\subsection*{Conventions}

The growth axis is $z$ and the in-plane wave vector is zero. A state has a conduction envelope $\phi$ and a valence envelope $\chi$, written $\Psi=(\phi,\chi)$, and obeys $H\Psi=E\Psi$ with
\begin{equation}\label{H}
H=\begin{pmatrix}E_c(z)&vp\\ vp&E_v(z)\end{pmatrix},\qquad p=-i\hbar\frac{d}{dz},\qquad v=\sqrt{\frac{E_P}{2m_0}} .
\end{equation}
The band edges are constant in each layer, and $E_P$ is the same in all layers. Here $m_0$ is the free-electron mass, $\sigma_x$ is the matrix that exchanges $\phi$ and $\chi$, and $\gamma=\hbar v$. Oscillator strengths are defined with the free mass,
\begin{equation}\label{f}
f_{ij}=\frac{2m_0}{\hbar^2}(E_j-E_i)\,|z_{ij}|^2 .
\end{equation}
Sums over states include integrals over the continuum.

\subsection*{Comment 1: what is normalised}

\textbf{Problem 1.} Eliminate $\chi$ for a bound conduction state. Find the energy-dependent mass, the interface conditions and the normalisation of $\phi$.

\textbf{Solution.} The second row of \eqref{H} gives $\chi=vp\phi/(E-E_v)$. Inserted in the first row, it yields
\begin{equation}\label{mass}
\Big[p\,\frac{1}{2m(E,z)}\,p+E_c(z)\Big]\phi=E\phi,\qquad m(E,z)=m_0\,\frac{E-E_v(z)}{E_P},
\end{equation}
because $v^2/(E-E_v)=1/(2m)$. Since $H$ is of first order with finite band edges, $\phi$ and $\chi$ are both continuous. Continuity of $\chi$ is continuity of $\phi'/m(E,z)$.

The normalised object is $\Psi$, so $\langle\phi|\phi\rangle+\langle\chi|\chi\rangle=1$, or
\begin{equation}\label{norm}
\Big\langle\phi\Big|\,1+p\,\frac{1}{2m(E,z)\,[E-E_v(z)]}\,p\,\Big|\phi\Big\rangle=1 .
\end{equation}
For uniform $E_v$ the factor $1/(E-E_v)$ can be pulled out, and \eqref{mass} turns the second term into $(E-E_c)/(E-E_v)$. A step in $E_v$ spoils this replacement. To see by how much, take $\phi$ real and write $\chi=-i\eta$. Then
\begin{equation}\label{real}
\gamma\phi'=(E-E_v)\,\eta,\qquad \gamma\eta'=-(E-E_c)\,\phi .
\end{equation}
Integration by parts in each layer gives
\begin{equation}\label{step}
\int\frac{E-E_c}{E-E_v}\,\phi^2dz=\int\eta^2dz+\sum_{\rm interfaces}\gamma\,\phi\,\eta\,\Big[\frac1{E-E_v}\Big]_{\rm left}^{\rm right}.
\end{equation}
With a valence offset, \eqref{norm} is therefore the form to use.

\subsection*{Comment 2: where the two masses come from}

\textbf{Problem 2.} Express the dipole $z_{ij}=\langle\Psi_i|z|\Psi_j\rangle$ between two bound states of different energy through $\phi_i$ and $\phi_j$ alone.

\textbf{Solution.} From $[p,z]=-i\hbar$ the velocity operator is
\begin{equation}\label{V}
V=\frac{i}{\hbar}[H,z]=v\,\sigma_x .
\end{equation}
Taking the matrix element of $[H,z]$ gives $(E_i-E_j)z_{ij}=-i\hbar V_{ij}$. Now insert $\chi=vp\phi/(E-E_v)$ for both states:
\begin{equation}\label{Vij}
V_{ij}=v\langle\phi_i|\chi_j\rangle+v\langle\chi_i|\phi_j\rangle
=\frac12\Big\langle\phi_i\Big|\,p\,\frac1{m(E_i,z)}+\frac1{m(E_j,z)}\,p\,\Big|\phi_j\Big\rangle .
\end{equation}
Each state brings the mass at its own energy. Hence
\begin{equation}\label{dip}
|z_{ij}|=\frac{\hbar}{2|E_i-E_j|}\,\Big|\Big\langle\phi_i\Big|\,p\,\frac1{m(E_i,z)}+\frac1{m(E_j,z)}\,p\,\Big|\phi_j\Big\rangle\Big| .
\end{equation}
In the first term $p$ acts on everything to its right, including the step of $1/m$. Letting $p$ act to the left, on $\phi_i$, avoids differentiating that step.

The interfaces add no further term. By \eqref{real},
\begin{equation}\label{wr}
\gamma\,\frac{d}{dz}(\phi_i\eta_j-\eta_i\phi_j)=(E_i-E_j)(\phi_i\phi_j+\eta_i\eta_j),
\end{equation}
and the bracket on the left is continuous. Multiplying by $z$ and integrating by parts gives, for normalised states,
\begin{equation}\label{zreal}
z_{ij}=\int z\,(\phi_i\phi_j+\eta_i\eta_j)\,dz=\frac{\gamma}{E_j-E_i}\int(\phi_i\eta_j-\eta_i\phi_j)\,dz .
\end{equation}
The left integral shows that $\langle\phi_i|z|\phi_j\rangle$ is one part of the dipole. The other part is carried by the valence envelopes.

\subsection*{Comment 3: why the complete sum is zero}

\textbf{Problem 3.} Evaluate $\sum_j f_{ij}$ over all states of $H$ for a bound state $i$.

\textbf{Solution.} Completeness gives
\begin{equation}\label{dc}
\sum_j(E_j-E_i)|z_{ij}|^2=\tfrac12\langle\Psi_i|[z,[H,z]]|\Psi_i\rangle .
\end{equation}
Since $H$ is linear in $p$, $[H,z]=-i\hbar v\sigma_x$ contains no $p$ and commutes with $z$. Therefore
\begin{equation}\label{zero}
\sum_j f_{ij}=0 .
\end{equation}
With \eqref{V} and $2m_0v^2=E_P$, each term can be written
\begin{equation}\label{fs}
f_{ij}=E_P\,\frac{|\langle\Psi_i|\sigma_x|\Psi_j\rangle|^2}{E_j-E_i}\qquad(j\ne i).
\end{equation}
The numerators without $E_P$ add up to $\langle\Psi_i|\sigma_x^2|\Psi_i\rangle=1$, so the sum converges absolutely when $E_i$ is an isolated level. The term $j=i$ is zero, since $\langle\Psi_i|[H,z]|\Psi_i\rangle=0$ for a bound state.

\subsection*{Comment 4: what the conduction states keep}

\textbf{Problem 4.} Let one well layer have both the lowest conduction edge, taken as $E=0$, and the highest valence edge, $-E_g$. In the barriers $E_c=U_c>0$ and $E_v=-E_g-U_v$ with $U_v\ge0$. Let $\Psi_1$ be the lowest conduction state, assumed bound, with energy $E_1$. Find the sum $S_c$ of $f_{1j}$ over conduction states to leading order in $E_1/E_g$, and bound it from above.

\textbf{Solution.} First, the two groups of states are separated. For $-E_g<E<0$ and any $\Psi$, with $\sigma_z=\mathrm{diag}(1,-1)$,
\begin{equation}\label{gap}
\mathrm{Re}\,\langle\sigma_z\Psi|(H-E)\Psi\rangle=\langle\phi|E_c-E|\phi\rangle+\langle\chi|E-E_v|\chi\rangle ,
\end{equation}
because the terms with $p$ are imaginary together. The right side is at least a positive constant times $\langle\Psi|\Psi\rangle$, so no state lies in this interval. Valence states have $E_j\le-E_g$, conduction states $E_j\ge E_1\ge0$.

By \eqref{zero} and \eqref{fs} the conduction part is minus the valence part:
\begin{equation}\label{Sc}
S_c=E_P\sum_{j\in v}\frac{|\langle\Psi_1|\sigma_x|\Psi_j\rangle|^2}{E_1-E_j}\;\le\;\frac{E_P}{E_1+E_g}=\frac{m_0}{m(E_1,{\rm well})} .
\end{equation}
The bound follows because every denominator is at least $E_1+E_g$ and the numerators add up to at most 1.

For the leading order let $u=\sigma_x\Psi_1=(\chi_1,\phi_1)$ and $G(z)=E_c-E_v$. The commutator of $H$ with $\sigma_x$ contains $G$ and no $p$, which gives
\begin{equation}\label{u}
(H-E_1+E_g)\,u=\big((E_g+G)\chi_1,\;(E_g-G)\phi_1\big).
\end{equation}
Let $h(E)$ be $1/(E_1-E)$ on valence states and zero on conduction states, so that $S_c=E_P\langle u|h(H)|u\rangle$. On both groups $|h(E)-1/E_g|\le|E-E_1+E_g|/E_g^2$. With the Schwarz inequality and \eqref{u},
\begin{equation}\label{delta}
\Big|\frac{E_g}{E_P}S_c-1\Big|\le\delta,\qquad
\delta^2=\int\Big[\Big(1+\frac{G}{E_g}\Big)^2|\chi_1|^2+\Big(\frac{G}{E_g}-1\Big)^2|\phi_1|^2\Big]dz .
\end{equation}
It remains to show that $\delta$ is small. The two rows of $H\Psi_1=E_1\Psi_1$ give $\langle\chi_1|E_1-E_v|\chi_1\rangle=\langle\phi_1|E_1-E_c|\phi_1\rangle$. With $x=\langle\chi_1|\chi_1\rangle$ and $b$ the integral of $|\phi_1|^2$ over the barriers, this implies
\begin{equation}\label{small}
E_g\,x+U_c\,b\le E_1 .
\end{equation}
At fixed ratios $U_c/E_g$ and $U_v/E_g$, both $x$ and $b$ vanish with $E_1/E_g$, and so does $\delta$. In the same limit $\langle\phi_1|m_0/m(E_1,z)|\phi_1\rangle$ tends to $E_P/E_g$ as well. Thus
\begin{equation}\label{lead}
S_c\simeq\Big\langle\phi_1\Big|\frac{m_0}{m(E_1,z)}\Big|\phi_1\Big\rangle\qquad\text{to leading order in }E_1/E_g .
\end{equation}

\subsection*{Comment 5: the first correction is not included}

\textbf{Problem 5.} Compare the valence sum in \eqref{Sc} with the mean inverse mass in \eqref{lead} for a running wave in a uniform crystal of gap $E_g$.

\textbf{Solution.} Measure energy from midgap and set $\Delta=E_g/2$. The conduction energy at momentum $p$ is $\varepsilon=\sqrt{\Delta^2+v^2p^2}$, and $\sigma_x$ couples the state to a single valence state, at $-\varepsilon$, with squared element $\Delta^2/\varepsilon^2$. The valence sum is
\begin{equation}\label{T}
T=\frac{E_P\Delta^2}{2\varepsilon^3}=m_0\,\frac{d^2\varepsilon}{dp^2} .
\end{equation}
The conduction weight is $(\varepsilon+\Delta)/(2\varepsilon)$ and $m_0/m=E_P/(\varepsilon+\Delta)$, so the mean inverse mass is $E_P/(2\varepsilon)$. With kinetic energy $K=\varepsilon-\Delta$,
\begin{equation}\label{K}
\frac{E_g}{E_P}\,T=\Big(1+\frac{2K}{E_g}\Big)^{-3}\simeq1-\frac{6K}{E_g},\qquad
\frac{E_g}{E_P}\,\frac{E_P}{2\varepsilon}\simeq1-\frac{2K}{E_g}.
\end{equation}
The two agree at leading order and differ at first order. The energy dependence written in \eqref{lead} does not supply the first correction to the sum.

The valence sum $T$ and the mean inverse mass, both in units of $E_P/E_g$, are plotted against $K/E_g$ for the running wave in the uniform crystal. The curves start together at 1, but the sum falls more steeply, so the mean inverse mass lies above it at every nonzero $K$ shown.

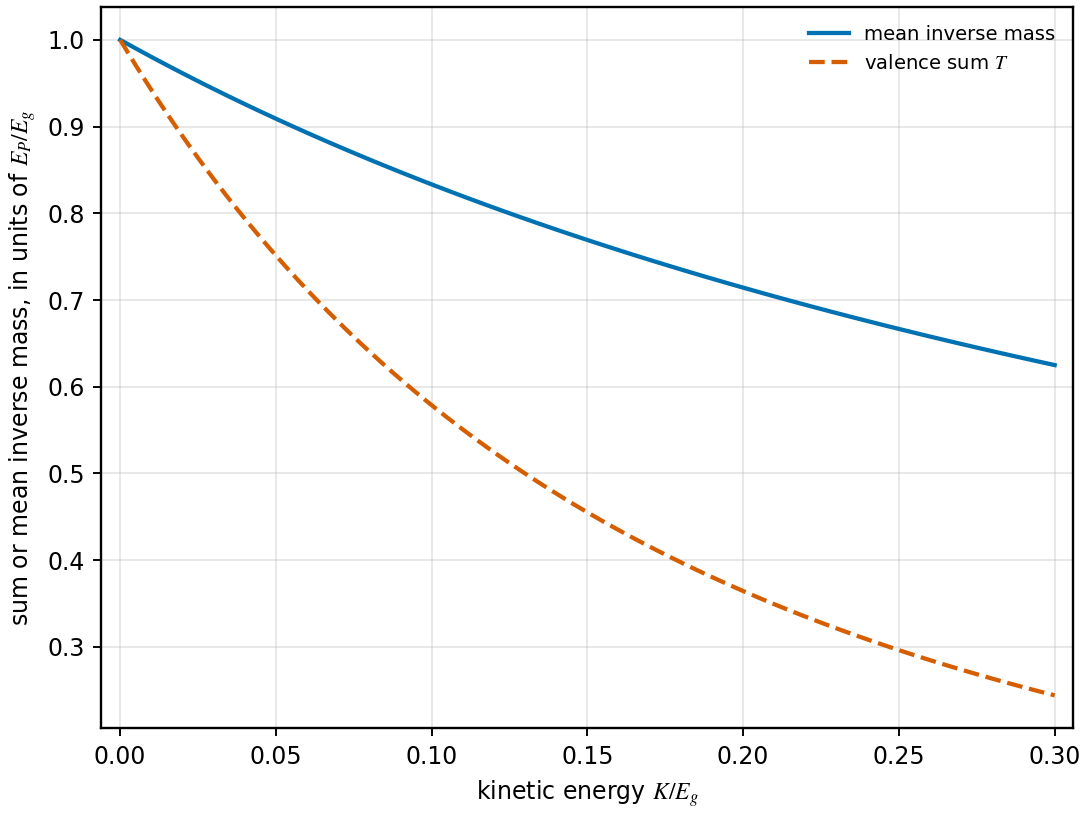

\subsection*{Comment 6: an InGaAs/AlInAs single well}

\textbf{Problem 6.} An InGaAs layer of width $w=$ 6 nm lies between thick AlInAs barriers. Model it with the assumed parameters $E_g=$ 0.75 eV, $E_P=$ 18 eV, $U_c=$ 0.5 eV and $U_v=$ 0.2 eV. Find the dipole between the lowest two subbands and compare its oscillator strength with $S_c$.

\textbf{Solution.} Put $z=0$ at the well centre and $a=w/2$. In the well and in the barrier,
\begin{equation}\label{k}
\gamma k=\sqrt{E(E+E_g)},\qquad \gamma\kappa=\sqrt{(U_c-E)(E+E_g+U_v)},
\end{equation}
and the amplitude ratios of $\eta$ to $\phi$ are
\begin{equation}\label{st}
s=\sqrt{\frac{E}{E+E_g}},\qquad t=\sqrt{\frac{U_c-E}{E+E_g+U_v}} .
\end{equation}
Before normalisation, the even state 1 has $\phi_1=\cos k_1z$, $\eta_1=-s_1\sin k_1z$ in the well. The odd state 2 has $\phi_2=\sin k_2z$, $\eta_2=s_2\cos k_2z$. For $z>a$ both have $\phi=\phi(a)e^{-\kappa(z-a)}$ and $\eta=-t\phi$. Continuity of $\eta$ requires
\begin{equation}\label{lev}
s_1\tan k_1a=t_1,\qquad s_2\cot k_2a=-t_2 .
\end{equation}
The first roots are $E_1=$ 101 meV and $E_2=$ 329 meV, a spacing of 228 meV. The valence weight of the ground state is $x=$ 0.0679.

Dividing by the norms $\int(\phi^2+\eta^2)dz$, equation \eqref{zreal} gives
\begin{equation}\label{z12}
z_{12}=\frac{\gamma}{E_2-E_1}\,
\frac{\int(\phi_1\eta_2-\eta_1\phi_2)\,dz}{\sqrt{\int(\phi_1^2+\eta_1^2)\,dz\,\int(\phi_2^2+\eta_2^2)\,dz}} .
\end{equation}
The result is $z_{12}=$ 1.599 nm. The conduction envelopes contribute 1.496 nm of it and the valence envelopes 0.103 nm. From \eqref{f}, $f_{12}=$ 15.3.

For $S_c$ the Hamiltonian is diagonalised with the well repeated at period $L=$ 30 nm and zero Bloch wave vector. Each envelope is expanded in plane waves $e^{2\pi inz/L}$ with $|n|\le$ 20. The blocks of $H$ are
\begin{equation}\label{ring}
\begin{aligned}
(E_c)_{nn'}&=U_c(\delta_{nn'}-W_{nn'}),\\
(E_v)_{nn'}&=-(E_g+U_v)\,\delta_{nn'}+U_vW_{nn'},\\
(vp)_{nn'}&=\frac{2\pi n\gamma}{L}\,\delta_{nn'},\qquad
W_{nn'}=\frac{\sin[\pi(n-n')w/L]}{\pi(n-n')},\quad W_{nn}=\frac wL .
\end{aligned}
\end{equation}
The lowest conduction eigenvalue is 101 meV. Summing \eqref{fs} over the conduction eigenstates gives $S_c=$ 15.6. The valence eigenstates contribute $-$15.6, so the two parts cancel within 1\%, as \eqref{zero} requires.

All terms of $S_c$ are positive, so $f_{12}$ cannot exceed it. The transition $1\to2$ takes 98.1\% of the conduction sum. The upper bound in \eqref{Sc} is 21.2, and the mean inverse mass in \eqref{lead} is 19.5. The latter is larger than $S_c$ by 25\%. In this model well, \eqref{dip} gives the dipole from the two envelopes, while \eqref{lead} gives the leading term of the sum and overestimates its value.